Slip-regime saturation of the spinning-rotor gauge: limits and scaling for a steel ball in argon at 100 Pa

1. What I am after

A ball coasting in a gas loses angular velocity ω at the relative rate α = −(dω/dt)/ω. I want α as a function of pressure p, the places where its scaling changes, and the loss of pressure sensitivity as α saturates.

Symbols: a is the ball radius, ρ its density, μ the gas viscosity, m the molecular mass, T the common temperature of gas and ball, k Boltzmann's constant, and σ the fraction of molecules that the surface re-emits diffusely (0 < σ ≤ 1). The remaining fraction reflects specularly.

Premises: the ball is homogeneous, smooth and spherical, and gas drag is the sole torque. The gas is ideal, isothermal and unbounded, at rest far away, with μ independent of p. Its density is ρ_g = pm/(kT). I define the mean free path through the viscosity:

λ = (μ/p) √(πkT/(2m)).

2. Dimensional analysis

The quantities are α, μ, ρ, a, p, kT/m, ω and σ. Seven carry dimensions, built from mass, length and time, so four dimensionless groups remain besides σ. I choose

αρa²/μ, λ/a, Re = ρ_g ω a²/μ, ρ_g/ρ.

Hence α = (μ/(ρa²)) Φ(λ/a, Re, ρ_g/ρ, σ). If Φ has a finite limit when its first three arguments vanish, α there scales as μ/(ρa²) and contains no pressure. The calculation below supplies that limit and the first correction in each argument.

3. The slip length

Take λ ≪ a, so that the wall is locally plane. In Maxwell's model, arriving molecules have the bulk velocity distribution right up to the wall. Let the gas slide past the wall at speed u_s, with shear rate G. The shear stress is μG.

Arriving molecules bring half of this stress, μG/2, plus the momentum of the sliding motion. The one-way mass flux is ρ_g √(kT/(2πm)), so the second part is ρ_g √(kT/(2πm)) u_s. The wall keeps the fraction σ of the sum, and this must equal the full stress:

σ[μG/2 + ρ_g √(kT/(2πm)) u_s] = μG.

Solving with ρ_g = pm/(kT) gives u_s = zG, where

z = ((2 − σ)/σ) (μ/p) √(πkT/(2m)) = ((2 − σ)/σ) λ.

4. Torque and deceleration

For Re ≪ 1 and ρ_g/ρ ≪ 1, I use the steady Stokes equation. The decaying azimuthal flow with the angular form of the moving surface is

u_φ = A sin θ/r².

Its shear rate is r ∂(u_φ/r)/∂r = −(3/r³) A sin θ. At r = a the wall outruns the gas by z times the magnitude of this rate:

ωa − A/a² = 3zA/a³, so A = ωa³/(1 + 3z/a).

The retarding stress is (3μ/a³) A sin θ. Multiplying by the lever arm a sin θ and integrating over the surface gives the torque

M = 8πμA = 8πμa³ω/(1 + 3z/a).

The moment of inertia is 8πρa⁵/15. Therefore

α = α∞/(1 + K), with α∞ = 15μ/(ρa²) and K = 3z/a.

An energy balance checks the slip term. Viscous dissipation in the gas is 8πμA²/a³, and dissipation at the sliding surface is 24πμzA²/a⁴. Their sum is Mω.

Since z is proportional to 1/p, I write K = p_s/p with

p_s = (3μ/a) ((2 − σ)/σ) √(πkT/(2m)).

The law becomes α = α∞ p/(p + p_s). This is the saturation: within the Stokes premises, α approaches α∞ as p grows.

5. High-pressure side: three leading corrections

5a. Slip. For K ≪ 1,

α/α∞ = 1 − 3z/a + …

At fixed σ, I trust this expansion to first order. A term of order (λ/a)² in the boundary condition would enter at the same order as the K² term of 1/(1 + K), and the boundary condition of section 3 does not contain it.

5b. Gas inertia. Rotation throws gas outward at the equator, and this secondary flow carries angular momentum away. I take a as the unit of length and ωa as the unit of speed, and set z = 0 for this correction. The leading flow is u_φ = sin θ/r².

Let the stream function ψ give u_r = (∂ψ/∂θ)/(r² sin θ) and u_θ = −(∂ψ/∂r)/(r sin θ). Define

D² = ∂²/∂r² + (sin θ/r²) ∂/∂θ[(1/sin θ) ∂/∂θ].

With Z the coordinate along the rotation axis, the curl of the momentum equation gives, at first order in Re,

D⁴ψ = Re ∂(u_φ²)/∂Z = −6 Re sin²θ cos θ/r⁵.

Put ψ = Re F(r) sin²θ cos θ. Decaying velocity, together with F = F′ = 0 at r = 1, selects

F = −(1 − 1/r)²/8.

The angular momentum per unit mass, Γ = r sin θ u_φ, obeys D²Γ = Re u·∇Γ. On the right I insert the secondary flow and the leading Γ = sin²θ/r. Only the part g(r) sin²θ of the correction to Γ exerts a net torque. Projecting onto it gives

g″ − 2g/r² = (2/5) Re² (F/r⁴ − F′/r³).

I multiply by 1/r and integrate from 1 to infinity. Since g(1) = 0 and g decays, the left side becomes −g′(1), and the right side is Re²/400. In the same units the leading flow has surface shear −3 sin θ and the correction g′(1) sin θ, so the relative torque increase is −g′(1)/3:

M/M₀ = 1 + Re²/1200 + …

Here M₀ is the no-slip Stokes torque.

5c. Slowing of the ball. The gas around the ball must slow down too. For a time dependence exp(st), with κ = √(s ρ_g/μ), the decaying solution is

u_φ ∝ sin θ (1 + κr) exp(−κr)/r².

The ratio of its torque to the steady no-slip torque is

1 + (κa)²/(3(1 + κa)).

For slow variation the leading correction is (κa)²/3. In the time domain it adds the inertia 8πρ_g a⁵/3 to the ball. Compared with the ball's own moment of inertia, this is the fraction 5ρ_g/ρ. The deceleration is reduced by the same fraction at first order.

Collecting the independent first corrections:

α/α∞ = 1 − 3z/a + Re²/1200 − 5ρ_g/ρ + …

In pressure, the three terms scale as 1/p, p² and p. The plateau therefore belongs to a window of pressures in which all three are small.

6. Low-pressure side

For λ ≫ a, arriving molecules come from undisturbed gas. A surface element moving tangentially at ωa sin θ receives the one-way mass flux of section 3. It exchanges tangential momentum with the fraction σ. The drag stress is

σ ρ_g √(kT/(2πm)) ωa sin θ.

Integrating the torque as before gives the leading law

α_f = (5σp/(2ρa)) √(2m/(πkT)).

It is linear in p, contains no viscosity, and scales as 1/a instead of 1/a².

The slip formula, pushed to K ≫ 1, gives 5μ/(ρaz). This is also linear in p, but it exceeds α_f by the factor 2/(2 − σ). Thus, at fixed σ, the slip formula does not supply the free-molecular calibration: it has left its premise λ ≪ a.

7. Small and large σ

Near σ = 1, I put σ = 1 − δ. Then

(2 − σ)/σ = 1 + 2δ + …,

so a small specular fraction δ lengthens z by the relative amount 2δ.

For σ → 0, z can be much larger than a while λ remains much smaller than a. The slip boundary condition still rests on its stated premise, and

α = (5μ/(ρaz)) (1 − a/(3z) + …).

The factor 2/(2 − σ) now tends to 1, so the leading term agrees with α_f. A nearly specular ball therefore shows the same leading linear law in dense and in rarefied gas. The crossover K = 1 lies at

σ* = 6λ/(a + 3λ).

8. Local exponents

The derivative of ln α with respect to the logarithm of a parameter is its local scaling exponent. From α = α∞/(1 + K), with the other listed parameters held fixed:

p: K/(1 + K)
a: −(2 + K)/(1 + K)
ρ: −1
μ: 1/(1 + K)
m: K/(2(1 + K))
T: −K/(2(1 + K))
σ: (2/(2 − σ)) K/(1 + K)

For K → 0 the exponents of p, m, T and σ vanish, while α remains proportional to μ/(ρa²). The plateau measures viscosity. If μ itself varies as T^s, the temperature exponent becomes (s − K/2)/(1 + K), which tends to s on the plateau.

For K → ∞ the exponents of p and a tend to 1 and −1, and that of μ tends to 0. By section 7, this limit is covered by the slip premises when σ is small enough to keep λ ≪ a.

9. Crossovers

Slip crossover. At p = p_s the slip formula gives half of α∞. At fixed p, the same condition reads a = 3z.

Asymptote crossover. The free-molecular line meets the plateau where α_f = α∞:

p_x = (6μ/(σa)) √(πkT/(2m)), or λ/a = σ/6.

The two pressures obey p_x/p_s = 2/(2 − σ).

Inertial edge. Re = 1 at p_R = μkT/(mωa²). I use it as a marker for the end of the small-Re premise.

The slip and inertial conditions are linked. Their product contains no pressure and no viscosity:

(z/a) Re = ((2 − σ)/σ) ωa √(πm/(2kT)) = S.

Raising the pressure lowers z/a and raises Re by the same factor. They are equal, both at √S, at one pressure. A window with z/a ≪ 1 and Re ≪ 1 therefore requires S ≪ 1: the surface speed must be small compared with the thermal speed √(kT/m), with the factor (2 − σ)/σ included.

10. Numbers for the ball in argon

Given conditions: p = 100 Pa, T = 295 K, a = 2.25 mm, 100 revolutions per second and m = 40 amu. For the model steel ball I assume ρ = 8000 kg/m³ and σ = 0.9. For the model argon gas I assume μ = 2.2 × 10⁻⁵ Pa s. The results below belong to this model.

Lengths: λ = 68.3 µm and z = 83.5 µm, so λ/a = 0.0303 and K = 0.111.

Deceleration: α∞ = 0.00815 s⁻¹ and α = 0.00733 s⁻¹. The slip formula thus gives 0.900 of the plateau value. The first-order form 1 − K gives 0.889. The difference between these two forms is K²/(1 + K) = 0.0111. The decay time 1/α is 136 s.

The separate first corrections, relative to α∞, are:

slip, −3z/a: −0.111
gas inertia, Re²/1200: 4.63 × 10⁻⁵
dragged gas, −5ρ_g/ρ: −1.02 × 10⁻⁶

Here Re = 0.236. Slip is the largest of the three in magnitude.

Crossovers in pressure:

p_s = 11.1 Pa
p_x = 20.2 Pa
p_R = 424 Pa

The working pressure lies above p_s and p_x and below p_R. At the same pressure, the corresponding radii are 3z = 0.250 mm and √(μ/(ρ_g ω)) = 4.63 mm. The chosen radius lies between them. The crossover in surface scattering is σ* = 0.167.

The relative deceleration rate α is plotted against pressure for the slip formula, the free-molecular law and the plateau α∞, with T = 295 K, a = 2.25 mm, m = 40 amu, ρ = 8000 kg/m³, σ = 0.9 and μ = 2.2 × 10⁻⁵ Pa s held fixed. The slip curve bends from a linear rise towards the plateau, reaching half of α∞ at p_s, while the free-molecular line meets the plateau at p_x. Both laws are also drawn outside their premises: at the low-pressure end, where λ ≪ a fails, the slip curve runs nearly parallel to the free-molecular line but above it.

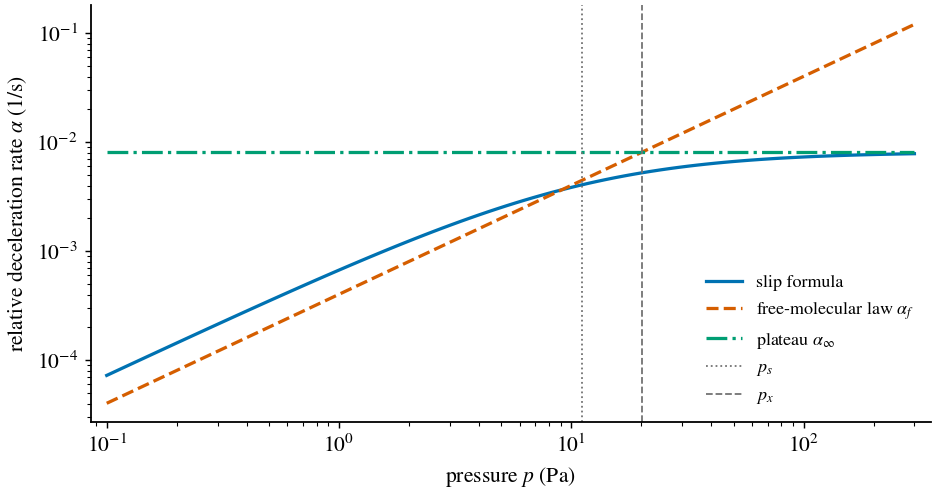

The pressure-free product is S = 0.00875, so z/a and Re meet at √S = 0.0935, at a pressure of 39.7 Pa.

11. How close to the plateau can I get?

I ask for a slip deficit 1 − α/α∞ equal to 0.01. The slip formula requires

p = p_s (1 − 0.01)/0.01 = 1100 Pa.

At the chosen rotation rate this lies above p_R. The slip criterion is then met where Re = 2.60, outside the premise Re ≪ 1. Since Re is proportional to rotation rate, lowering the rate to 38.5 revolutions per second brings Re down to 1 at that pressure. A small Re needs a rate well below this value. Slower rotation leaves p_s unchanged and moves the inertial edge up.

12. Consequence for reading pressure

Inverting the slip law gives

p = p_s α/(α∞ − α).

A small relative error in α becomes a relative error in p multiplied by 1 + p/p_s. At the working point this factor is 9.99. A relative error of 0.001 in α thus gives 0.00999 in p.

An error in the assumed viscosity acts through both α∞ and p_s. At fixed measured α, the relative error in p is −p/p_s times the relative error in μ, here a factor of −8.99. Both factors grow linearly with p on the plateau: the deceleration remains finite while its information about pressure fades as p_s/p.